\section*{First-order change of reflection amplitude from a local layer error}

A thin layer grown on a multilayer mirror can change both the strength and the phase of the reflected wave. To first order, both changes follow from the field of the unperturbed mirror. The derivation below gives the formula for any small permittivity error, then applies it to carbon on a ruthenium-capped mirror.

\subsection*{Premises and conventions}

\begin{itemize}
\item The mirror is planar, isotropic and nonmagnetic, and light falls on it at normal incidence. The depth coordinate $z$ increases into the mirror.
\item Fields carry the time factor $\exp(-i\omega t)$. The vacuum wavenumber is $k=\omega/c=2\pi/\lambda$. An absorbing material then has a complex index $n$ with $\operatorname{Im} n>0$.
\item The relative permittivity $\varepsilon(z)$ is bounded and piecewise continuous, with $\operatorname{Im}\varepsilon\ge 0$. It equals 1 for $z\le a$ and $n_s^2$ for $z\ge b$, where the substrate index satisfies $\operatorname{Re} n_s>0$ and $\operatorname{Im} n_s\ge 0$.
\item The error changes $\varepsilon$ to $\varepsilon+e$, where $e(z)=\eta\,g(z)$. The profile $g$ is bounded, piecewise continuous and zero outside $[a,b]$. The number $\eta$ measures the strength of the error, and ``first order'' means first order in $\eta$.
\end{itemize}

Maxwell's equations reduce to a scalar equation for the unperturbed field $E$ and one for the perturbed field $\tilde E$:
\begin{equation}
E''+k^2\varepsilon E=0,\qquad
\tilde E''+k^2(\varepsilon+e)\tilde E=0 .
\label{eq:wave}
\end{equation}
The tangential electric and magnetic fields are continuous at each interface. In nonmagnetic layers this makes $E$, $E'$, $\tilde E$ and $\tilde E'$ continuous.

Both fields have unit incident amplitude. For $z\le a$,
\begin{equation}
E=e^{ikz}+r\,e^{-ikz},\qquad
\tilde E=e^{ikz}+\tilde r\,e^{-ikz}.
\label{eq:vac}
\end{equation}
The amplitudes $r$ and $\tilde r$ refer to the same fixed plane $z=0$. For $z\ge b$ there is no wave coming back from the substrate, so both fields are proportional to $e^{ikn_sz}$.

\subsection*{Step 1: an identity for the amplitude change}

Define the Wronskian
\begin{equation}
W(z)=E\tilde E'-\tilde E E' .
\end{equation}
It is continuous because its four factors are. Differentiate it; the products $E'\tilde E'$ cancel. Inserting \eqref{eq:wave} gives
\begin{equation}
W'=E\tilde E''-\tilde E E''
=-k^2(\varepsilon+e)E\tilde E+k^2\varepsilon E\tilde E
=-k^2 e\,E\tilde E .
\label{eq:wprime}
\end{equation}

At $z=b$ the two fields are proportional to the same function, so $W(b)=0$. At $z=a$ insert \eqref{eq:vac}. The Wronskian of a function with itself is zero, which leaves the cross terms:
\begin{equation}
W(a)=(\tilde r-r)\left[e^{ikz}(-ik)e^{-ikz}-e^{-ikz}(ik)e^{ikz}\right]
=-2ik(\tilde r-r).
\end{equation}
Integrating \eqref{eq:wprime} from $a$ to $b$ therefore gives
\begin{equation}
2ik(\tilde r-r)=-k^2\int_a^b e\,E\tilde E\,dz .
\end{equation}
Divide by $2ik$ and use $-1/i=i$:
\begin{equation}
\tilde r-r=\frac{ik}{2}\int_a^b e(z)\,E(z)\,\tilde E(z)\,dz .
\label{eq:identity}
\end{equation}
No expansion in $\eta$ has been made up to this point.

\subsection*{Step 2: replacing the perturbed field}

To first order, $\tilde E$ in \eqref{eq:identity} may be replaced by $E$ if $\tilde E=E+O(\eta)$ uniformly on $[a,b]$. To prove this, let $u(z,\eta)$ solve the perturbed equation with $u(b)=1$ and $u'(b)=ikn_s$. The coefficient of this linear equation is linear in $\eta$, so $u$ and $u'$ are analytic in $\eta$, uniformly on $[a,b]$.

In the vacuum, $u=Ae^{ikz}+Be^{-ikz}$, and
\begin{equation}
A(\eta)=\tfrac12 e^{-ika}\left[u(a,\eta)+\frac{u'(a,\eta)}{ik}\right].
\end{equation}
The field with unit incident amplitude is $\tilde E=u/A$. It is analytic near $\eta=0$ provided that $A(0)\ne0$.

This condition follows from the energy flux. For $\eta=0$ define $J=\operatorname{Im}(u^*u')$. The wave equation gives
\begin{equation}
J'=-k^2\operatorname{Im}(\varepsilon)\,|u|^2\le0,\qquad
J(b)=k\operatorname{Re}n_s>0 .
\end{equation}
Hence $J(a)\ge J(b)>0$. If $A(0)$ were zero, the vacuum field would be $Be^{-ikz}$ and $J(a)=-k|B|^2\le0$, a contradiction. Thus $A(0)\ne0$, and $\tilde E=E+O(\eta)$.

Since $e$ itself is proportional to $\eta$, the replacement changes \eqref{eq:identity} by $O(\eta^2)$. The first-order change is
\begin{equation}
\boxed{\;\delta r=\frac{ik}{2}\int_a^b e(z)\,E(z)^2\,dz\;}
\label{eq:main}
\end{equation}

The integrand contains $E^2$, not $|E|^2$, because the Wronskian contains no complex conjugate. A simple case shows the difference. Let a weak uniform layer of thickness $\pi/k$ stand in vacuum. Then $r=0$ and $E^2=e^{2ikz}$, whose integral over the layer is zero: the partial reflections cancel. The integral of $|E|^2=1$ would be $\pi/k$ and would miss this cancellation.

\subsection*{Step 3: reflectance and phase}

The reflectance is $R=|r|^2$. Expanding $|r+\delta r|^2$ to first order gives
\begin{equation}
\delta R=2\operatorname{Re}(r^*\delta r).
\label{eq:dR}
\end{equation}
For $r\ne0$, the phase $\varphi$ of $r$ is the imaginary part of $\ln r$, so
\begin{equation}
\delta\varphi=\operatorname{Im}\left(\frac{\delta r}{r}\right).
\label{eq:dphi}
\end{equation}

\subsection*{Step 4: a layer grown on the cap}

Put $z=0$ at the original cap surface. Carbon of thickness $d$ and index $n_C$ fills $-d<z<0$, where there was vacuum. Hence $e=n_C^2-1$ in this interval and zero elsewhere. The unperturbed field there is the vacuum field \eqref{eq:vac}, and its square is
\begin{equation}
E^2=e^{2ikz}+2r+r^2e^{-2ikz}.
\end{equation}
Integrating term by term gives
\begin{equation}
Q=\int_{-d}^{0}E^2dz
=2rd+\frac{1-e^{-2ikd}}{2ik}
+r^2\,\frac{e^{2ikd}-1}{2ik},
\label{eq:Q}
\end{equation}
and \eqref{eq:main} becomes
\begin{equation}
\delta r=\frac{ik}{2}\,(n_C^2-1)\,Q .
\label{eq:carbon}
\end{equation}
In the limit $kd\to0$, $Q/d\to(1+r)^2$, the squared field at the cap surface. The standing wave at the surface thus controls the sensitivity to growth.

\subsection*{Step 5: the amplitude of the unperturbed mirror}

Formula \eqref{eq:carbon} needs $r$. Let $U=E$ and $V=E'/(ik)$; both are continuous at interfaces. Solving the wave equation in a uniform layer of index $n$ and thickness $t$, starting from its bottom face, gives
\begin{equation}
\begin{pmatrix}U\\V\end{pmatrix}_{\rm top}
=M(n,t)\begin{pmatrix}U\\V\end{pmatrix}_{\rm bottom},\quad
M=\begin{pmatrix}\cos nkt&-\dfrac{i}{n}\sin nkt\\[4pt]
-in\sin nkt&\cos nkt\end{pmatrix}.
\label{eq:M}
\end{equation}
At the substrate, $(U,V)$ is proportional to $(1,n_s)$. For a cap on $N$ periods, each with silicon above molybdenum,
\begin{equation}
\begin{pmatrix}U\\V\end{pmatrix}_{z=0}
\propto M_{\rm Ru}\,(M_{\rm Si}M_{\rm Mo})^N
\begin{pmatrix}1\\n_s\end{pmatrix},\qquad
r=\frac{U-V}{U+V}.
\label{eq:stack}
\end{equation}
The last formula follows from $U=1+r$ and $V=1-r$ at $z=0$, up to a common factor.

The same method gives $\tilde r$ without the first-order approximation. Multiply the vector at $z=0$ by $M_C=M(n_C,d)$ to obtain $(U,V)$ at $z=-d$. There the ratio of reflected to incident wave is $\tilde r e^{2ikd}$, so
\begin{equation}
\tilde r=e^{-2ikd}\left.\frac{U-V}{U+V}\right|_{z=-d}.
\label{eq:full}
\end{equation}
The phase factor brings the result back to the fixed plane $z=0$.

\subsection*{Numerical illustration: carbon on a Ru-capped mirror}

The wavelength is $13.5$ nm and the carbon thickness is $1$ nm. The mirror is a model with an assumed number of $40$ periods. Its assumed layer thicknesses and assumed indices, including that of carbon, are:

\begin{center}
\begin{tabular}{lccc}
\hline
Layer & Thickness (nm) & $\operatorname{Re}n$ & $\operatorname{Im}n$\\
\hline
C & $1$ (given) & $0.96$ & $0.007$\\
Ru & $2.5$ & $0.89$ & $0.017$\\
Si & $4.2$ & $0.999$ & $0.002$\\
Mo & $2.8$ & $0.92$ & $0.006$\\
\hline
\end{tabular}
\end{center}

The substrate has the same assumed index as the silicon layers. All interfaces are sharp.

Equation \eqref{eq:stack} gives the unperturbed amplitude: $\operatorname{Re}r=0.7209$ and $\operatorname{Im}r=-0.4402$, with reflectance $R=0.7135$. Insert this amplitude into \eqref{eq:Q} and \eqref{eq:carbon}, then use \eqref{eq:dR} and \eqref{eq:dphi}. The table compares the result with the change computed from \eqref{eq:full}.

\begin{center}
\begin{tabular}{lcc}
\hline
Change caused by carbon & First order & Full stack\\
\hline
Real part of amplitude & $-0.0403$ & $-0.0417$\\
Imaginary part of amplitude & $-0.0468$ & $-0.0452$\\
Reflectance & $-0.0169$ & $-0.0165$\\
Phase (rad) & $-0.0722$ & $-0.0723$\\
\hline
\end{tabular}
\end{center}

The remainder $|\tilde r-r-\delta r|$ is $0.033$ times $|\delta r|$. For this model mirror, the first-order formula therefore predicts a reflectance change of $-1.69$ percentage points and a phase change of $-72.2$ mrad at the fixed plane $z=0$.

The carbon thickness $d$ is varied in the plot of the reflectance change, with the wavelength held at 13.5 nm and the mirror and the carbon index unchanged. Both curves fall, rise slightly over an intermediate range of thickness, and then fall again. They nearly coincide at the thickness used in the table and separate visibly for thicker carbon.

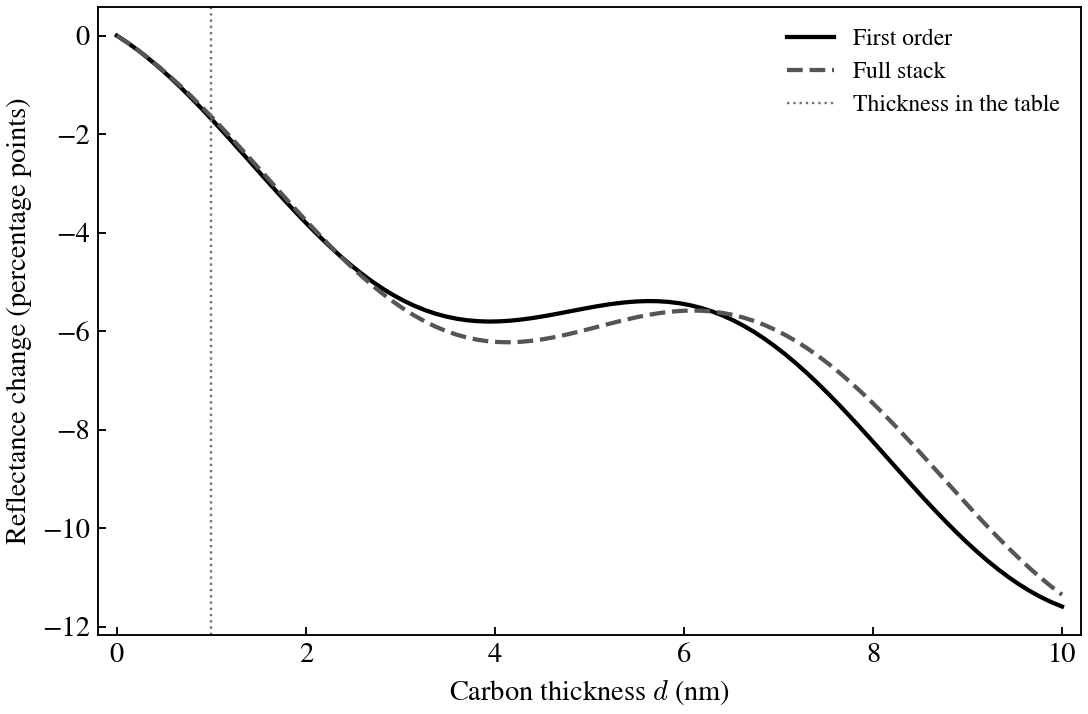

